## RKKY interaction in three dimensions

### Premises and conventions

Two local spins $\mathbf S_1,\mathbf S_2$ sit at $\mathbf R_1,\mathbf R_2$ in a gas of free electrons of mass $m$, with $\mathbf R=\mathbf R_1-\mathbf R_2$ and $R=|\mathbf R|>0$. All spins are measured in units of $\hbar$. Each local spin couples to the electron spin density at its own site:

$$H'=-J\sum_{i=1,2}\mathbf S_i\cdot\mathbf s(\mathbf R_i),\qquad \mathbf s(\mathbf r)=\tfrac12\,\psi^\dagger(\mathbf r)\,\boldsymbol\sigma\,\psi(\mathbf r).$$

Since $\mathbf s$ is a density, $J$ is an energy times a volume. The further premises are:

- The electrons do not interact with each other, and $\varepsilon_k=\hbar^2k^2/2m$.
- The temperature is zero, and the unperturbed state $|0\rangle$ is an unpolarised Fermi sea filled up to $k_F$.
- The local spins have no energy of their own, so all their orientations are degenerate before $H'$ acts.
- $H'$ is treated to second order in $J$.

The aim is the effective Hamiltonian $H_{12}=-I(R)\,\mathbf S_1\cdot\mathbf S_2$. With this sign, $I>0$ favours parallel spins.

### Step 1: second-order perturbation theory

In a volume $V$ the spin density is

$$\mathbf s(\mathbf r)=\frac1V\sum_{\mathbf k\mathbf p}\sum_{\alpha\beta}e^{-i(\mathbf p-\mathbf k)\cdot\mathbf r}\,c^\dagger_{\mathbf p\beta}\left(\tfrac12\boldsymbol\sigma\right)_{\beta\alpha}c_{\mathbf k\alpha}.$$

The first-order term vanishes because $\langle0|\mathbf s|0\rangle=0$ in an unpolarised sea. In second order,

$$H_{\rm eff}=-\sum_{n\neq0}\frac{\langle0|H'|n\rangle\langle n|H'|0\rangle}{E_n-E_0},$$

which is still an operator on the local spins. The states $|n\rangle$ that contribute have one electron moved from $\mathbf k$ with $k<k_F$ to $\mathbf p$ with $p>k_F$, so $E_n-E_0=\varepsilon_p-\varepsilon_k$. Summing over the electron spin indices gives

$$\mathrm{Tr}\left[\left(\tfrac12\mathbf S_i\cdot\boldsymbol\sigma\right)\left(\tfrac12\mathbf S_j\cdot\boldsymbol\sigma\right)\right]=\tfrac12\,\mathbf S_i\cdot\mathbf S_j ,$$

where the trace acts on the electron spin. The terms $i=j$ contain $\mathbf S_i^2=S_i(S_i+1)$, which does not depend on the relative orientation, and are dropped. The terms $(i,j)=(1,2)$ and $(2,1)$ carry conjugate phases, whose sum is $2\cos[(\mathbf p-\mathbf k)\cdot\mathbf R]$. Therefore

$$I(R)=J^2\chi(R),\qquad \chi(R)=\frac1{V^2}\sum_{k<k_F}\sum_{p>k_F}\frac{\cos[(\mathbf p-\mathbf k)\cdot\mathbf R]}{\varepsilon_p-\varepsilon_k}.$$

### Step 2: reduction to radial integrals

For large $V$, each sum becomes $V\int d^3k/(2\pi)^3$. The energies depend on $k$ and $p$ alone, so the cosine may be averaged over both directions first. This gives

$$\frac{\sin kR}{kR}\,\frac{\sin pR}{pR}.$$

With $d^3k\to4\pi k^2dk$ and likewise for $p$,

$$\chi(R)=\frac{2m}{\hbar^2}\,\frac1{4\pi^4R^2}\int_0^{k_F}\!dk\,k\sin kR\int_{k_F}^\infty\!dp\,\frac{p\sin pR}{p^2-k^2}.$$

### Step 3: removing the restriction on the final state

Extend the $p$ integral down to zero as a principal value. The added part is

$$\int_0^{k_F}\!dk\int_0^{k_F}\!dp\,\frac{kp\,\sin kR\,\sin pR}{p^2-k^2},$$

with the strip $|p-k|<\delta$ left out and $\delta\to0$ at the end. The region is symmetric under $k\leftrightarrow p$ and the integrand is odd, so the added part is zero for every $\delta$, and hence in the limit.

The inner integral now runs from $0$ to $\infty$. Use

$$\frac{p}{p^2-k^2}=\frac12\left(\frac1{p-k}+\frac1{p+k}\right)$$

and replace $p$ by $-p$ in the second term. The two terms join into one integral over the whole line. With $p=k+u$,

$$\mathrm P\!\int_0^\infty\!dp\,\frac{p\sin pR}{p^2-k^2}
=\frac12\,\mathrm P\!\int_{-\infty}^{\infty}\!du\,\frac{\sin kR\cos uR+\cos kR\sin uR}{u}
=\frac\pi2\cos kR .$$

The first term in the numerator gives an odd integrand and drops out; the second follows from $\int_{-\infty}^\infty du\,\sin(uR)/u=\pi$.

### Step 4: the remaining integral

Inserting this result and using $\sin kR\cos kR=\tfrac12\sin2kR$,

$$\chi(R)=\frac{m}{8\pi^3\hbar^2R^2}\int_0^{k_F}\!dk\,k\sin2kR .$$

Integration by parts gives, with $x=2k_FR$,

$$\int_0^{k_F}\!dk\,k\sin2kR=-\frac{k_F\cos2k_FR}{2R}+\frac{\sin2k_FR}{4R^2}=\frac{\sin x-x\cos x}{4R^2}.$$

Since $1/R^4=16k_F^4/x^4$, the coupling is

$$\boxed{I(R)=\frac{J^2mk_F^4}{2\pi^3\hbar^2}\,\frac{\sin x-x\cos x}{x^4},\qquad x=2k_FR.}$$

It contains $J^2$, so the sign of $J$ does not matter.

### Step 5: relation to the Lindhard function

Define $\chi(q)=\int d^3R\,e^{-i\mathbf q\cdot\mathbf R}\chi(R)$. The angular integration and the single-integral form of $\chi(R)$ in Step 4 give

$$\chi(q)=\frac{4\pi}{q}\int_0^\infty\!dR\,R\sin(qR)\,\chi(R)
=\frac{m}{2\pi^2\hbar^2q}\int_0^{k_F}\!dk\,k\int_0^\infty\!dR\,\frac{\sin qR\,\sin2kR}{R}.$$

The product of sines is half the difference of $\cos(q-2k)R$ and $\cos(q+2k)R$. Frullani's integral for the cosine then gives $\tfrac12\ln|(q+2k)/(q-2k)|$ for the $R$ integral, with an integrable singularity at $2k=q$. The $k$ integral follows from the antiderivative

$$\int dk\,k\ln\left|\frac{2k+q}{2k-q}\right|=\left(\frac{k^2}2-\frac{q^2}8\right)\ln\left|\frac{2k+q}{2k-q}\right|+\frac{qk}2 ,$$

which vanishes at $k=0$. With $y=q/2k_F$,

$$\chi(q)=\frac{mk_F}{4\pi^2\hbar^2}\,F(y),\qquad F(y)=\frac12+\frac{1-y^2}{4y}\ln\left|\frac{1+y}{1-y}\right|.$$

$F$ is the static Lindhard function, normalised to $F(0)=1$. By Fourier inversion,

$$I(R)=J^2\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf R}\chi(q).$$

### Step 6: sign and decay

The sign of $I$ is that of $g(x)=\sin x-x\cos x$. Here $g(0)=0$ and $g'(x)=x\sin x$, so $g$ rises on $(0,\pi)$ and falls on $(\pi,2\pi)$, from $g(\pi)=\pi$ to $g(2\pi)=-2\pi$. It therefore has one zero in $(0,2\pi)$, the root of $\tan x=x$ at $x_1=$ 4.493. The coupling is ferromagnetic for $0<x<x_1$ and changes sign there.

For large $x$ the term $x\cos x$ sets the envelope, and

$$I(R)=-\frac{J^2mk_F}{16\pi^3\hbar^2}\,\frac{\cos2k_FR}{R^3}+O(R^{-4}).$$

### Numerical illustration: a model of Mn pairs in Cu

Represent the host by an fcc lattice with an assumed lattice constant $a=$ 0.36 nm and an assumed one conduction electron per atom, with the free-electron mass also assumed. The Mn spins are assumed to replace host atoms and to couple through $J=J_0\Omega$, where $\Omega=a^3/4$ is the volume per atom and $J_0=$ 0.5 eV is assumed. The results below belong to this model.

The electron density is $n=4/a^3$. Filling two spin states per wavevector gives

$$k_F=(3\pi^2n)^{1/3},$$

which is 13.6 nm$^{-1}$. The prefactor $J^2mk_F^4/(2\pi^3\hbar^2)$ is 249 meV.

The first four neighbour distances of the fcc lattice are $a/\sqrt2$, $a$, $a\sqrt{3/2}$ and $a\sqrt2$. The boxed formula gives the third column below, and the leading $R^{-3}$ term of Step 6 gives the fourth.

| $R$ (nm) | $x=2k_FR$ | $I$ (meV) | leading term (meV) | favoured alignment |
|---|---|---|---|---|
| 0.255 | 6.95 | −0.521 | −0.587 | antiparallel |
| 0.360 | 9.82 | 0.232 | 0.243 | parallel |
| 0.441 | 12.0 | −0.129 | −0.123 | antiparallel |
| 0.509 | 13.9 | −0.0163 | −0.0227 | antiparallel |

The first sign change lies at $R=x_1/2k_F$, or 0.165 nm. This is shorter than the nearest-neighbour distance, so no lattice pair falls in the first ferromagnetic region.

Step 6 is illustrated by plotting the full coupling $I(R)$ and its leading $R^{-3}$ term for $a=$ 0.36 nm and $J_0=$ 0.5 eV, with the first four neighbour distances marked. The two curves draw together as $R$ grows, and the first sign change lies to the left of all four points. The fourth neighbour sits close to a later zero of $I$, which is why its coupling is so weak.

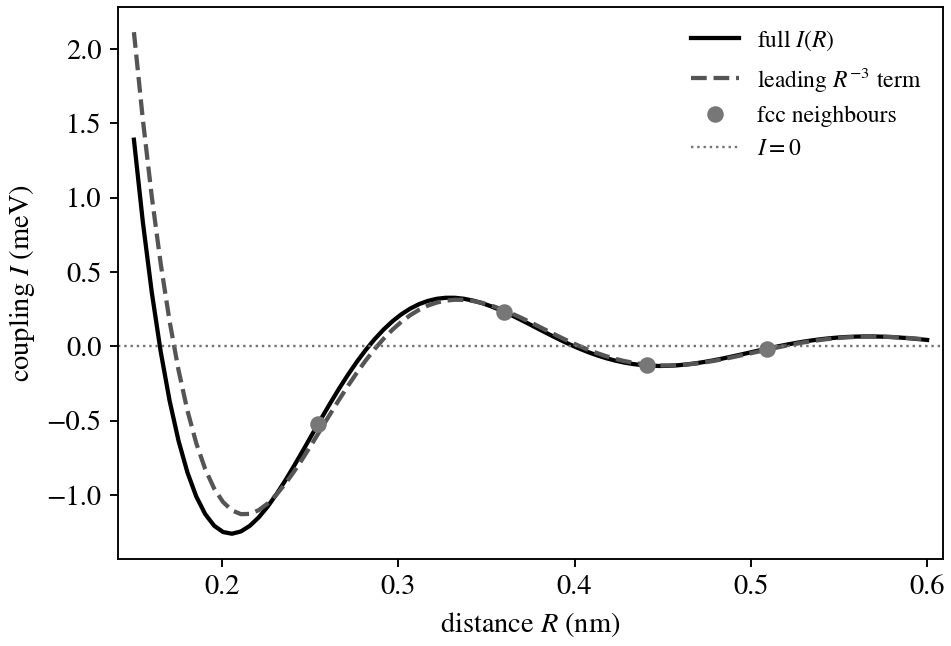

For two equal spins $S$ with total spin $T$, the identity $2\,\mathbf S_1\cdot\mathbf S_2=T(T+1)-2S(S+1)$ gives the pair energies

$$E_T=-\frac I2\left[T(T+1)-2S(S+1)\right].$$

For nearest neighbours $I<0$, so the ground state has $T=0$, and the $T=1$ level lies $E_1-E_0=-I=$ 0.521 meV above it, whatever the value of $S>0$.